# Two sites that bend an Arrhenius plot

Two neighbouring lattice sites suffice to show how divacancies curve the Arrhenius plot of the vacancy concentration. Take two such sites in a model metal line and hold all surrounding sites filled. Atoms can leave for the surface of the line and return, so the number of vacancies adjusts to equilibrium at fixed pressure.

**Conventions.** Let $\beta=1/kT$. Forming one vacancy at a chosen site costs $G_1=H_1-TS_1$. Forming two adjacent vacancies costs $2G_1-G_b$, with $G_b=H_b-TS_b$, so positive $G_b$ means attraction. All enthalpies and entropies are independent of temperature. Per lattice site there are $C_1$ isolated vacancies and $C_2$ divacancies. The vacant-site fraction is therefore $C_v=C_1+2C_2$.

## Step 1: count the states

Write $x=e^{-\beta G_1}$ and $b=e^{\beta G_b}$.

**Predict:** what are the statistical weights of the four states?

| State | Number of states | Weight of each |
|---|---|---|
| both filled | 1 | $1$ |
| one vacant | 2 | $x$ |
| both vacant | 1 | $bx^2$ |

The sum of the weights is $Q=1+2x+bx^2$. Dividing by $Q$ and by the two sites gives

$$C_1=\frac{x}{Q},\qquad C_2=\frac{bx^2}{2Q}.$$

## Step 2: find the equilibrium law

**Predict:** which combination of $C_1$ and $C_2$ depends on $b$ alone?

Let $P_0=1/Q$ be the probability that both sites are filled. Then

$$C_2P_0=\tfrac12\,C_1^2\,e^{G_b/kT}.$$

Now take a large crystal in which each site has $Z$ nearest neighbours. It has $Z/2$ neighbour pairs per site. If defects are dilute and independent, and clusters larger than pairs are left out, then $C_1=x$ and $C_2=(Z/2)bx^2$. Hence

$$C_2=\frac Z2\,C_1^2\,e^{G_b/kT}.$$

In the cell each site has one neighbour that can be vacant, so $Z=1$. The two laws agree in the limit $P_0\to1$.

## Step 3: take the slope

Define the apparent formation enthalpy by $H_{\rm app}=-\,d\ln C_v/d\beta$.

**Predict:** which enthalpy belongs to each term of $C_v$?

Since $x\propto e^{-\beta H_1}$ and $bx^2\propto e^{-\beta(2H_1-H_b)}$, the dilute crystal has

$$H_{\rm app}=\frac{H_1C_1+2C_2(2H_1-H_b)}{C_1+2C_2}.$$

In the cell, $Q$ also varies with temperature. Its contribution is the mean enthalpy of the cell:

$$H_{\rm app}^{\rm cell}=\frac{H_1C_1+2C_2(2H_1-H_b)}{C_1+2C_2}-\bar H,$$

$$\bar H=2\left[H_1C_1+C_2(2H_1-H_b)\right].$$

The term $\bar H$ vanishes as $C_1$ and $C_2$ tend to zero, which recovers the dilute form.

## Step 4: find the curvature

Let $w=2C_2/(C_1+2C_2)$ be the share of vacant sites that belong to pairs. For the dilute crystal,

$$H_{\rm app}=H_1+(H_1-H_b)w,\qquad \frac{2C_2}{C_1}=Z\,e^{(S_1-S_b)/k}\,e^{-\beta(H_1-H_b)}.$$

**Predict:** if $H_b<H_1$, which way does $H_{\rm app}$ move on heating?

The ratio $2C_2/C_1$ rises, so $w$ rises too. Thus $H_{\rm app}$ increases from $H_1$ toward $2H_1-H_b$, staying below that value because $w<1$. A second derivative gives

$$\frac{d^2\ln C_v}{d\beta^2}=(H_1-H_b)^2\,w(1-w).$$

This is positive for $H_b\ne H_1$: the plot of $\ln C_v$ against $\beta$ is convex. For the cell, subtract the variance of its enthalpy over the four states.

## Step 5: put in numbers

Assume $H_1=$ 0.9 eV, $H_b=$ 0.3 eV, $S_1/k=$ 1 and $S_b=$ 0. Compare the cell with dilute crystals having $Z=1$ and the fcc value $Z=$ 12.

| Quantity | 800 K | 1300 K |
|---|---|---|
| cell, $C_1$ | 5.81 × 10⁻⁶ | 8.80 × 10⁻⁴ |
| cell, $C_2$ | 1.31 × 10⁻⁹ | 5.64 × 10⁻⁶ |
| cell, $H_{\rm app}$ (eV) | 0.90026 | 0.90600 |
| dilute, $Z=1$, $H_{\rm app}$ (eV) | 0.90027 | 0.90760 |
| dilute fcc, $H_{\rm app}$ (eV) | 0.90323 | 0.98005 |
| cell, curvature (eV²) | 1.53 × 10⁻⁴ | 0.00305 |

The cell already shows the effect: its apparent enthalpy rises, and its curvature is positive at both temperatures. At 1300 K, its $C_2$ is $Q=$ 1.00177 times the value that the dilute law with $Z=1$ gives from the same $C_1$. The larger number of neighbour pairs in the fcc model strengthens the rise.

The fcc curve climbs ever more steeply on heating, while the curves for the cell and the dilute crystal with $Z=1$ stay close together and near $H_1$. Plotted is $H_{\rm app}$ against temperature, with $H_1=$ 0.9 eV, $H_b=$ 0.3 eV, $S_1/k=$ 1 and $S_b=$ 0 held fixed; the horizontal line marks $H_1$.

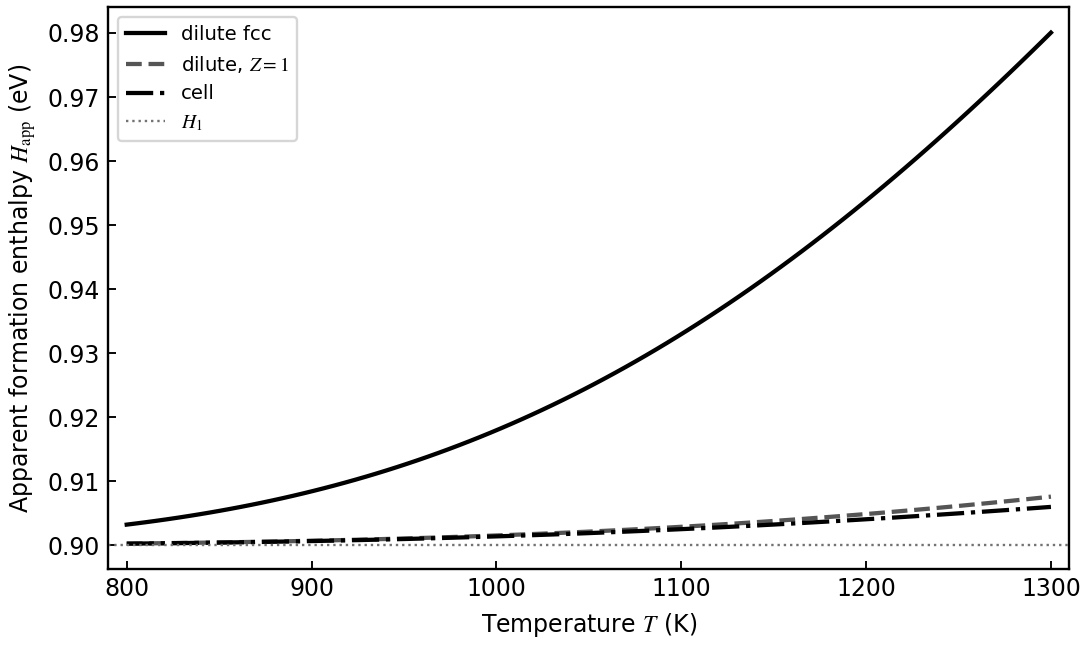

**Last prediction:** draw a straight line through the two fcc points of $\ln C_v$ against $\beta$. Does its slope give $H_1$?

No. The line gives the average of $H_{\rm app}$ over that interval of $\beta$, which is 0.9247 eV. This exceeds the assumed $H_1$ because pairs contribute throughout the interval.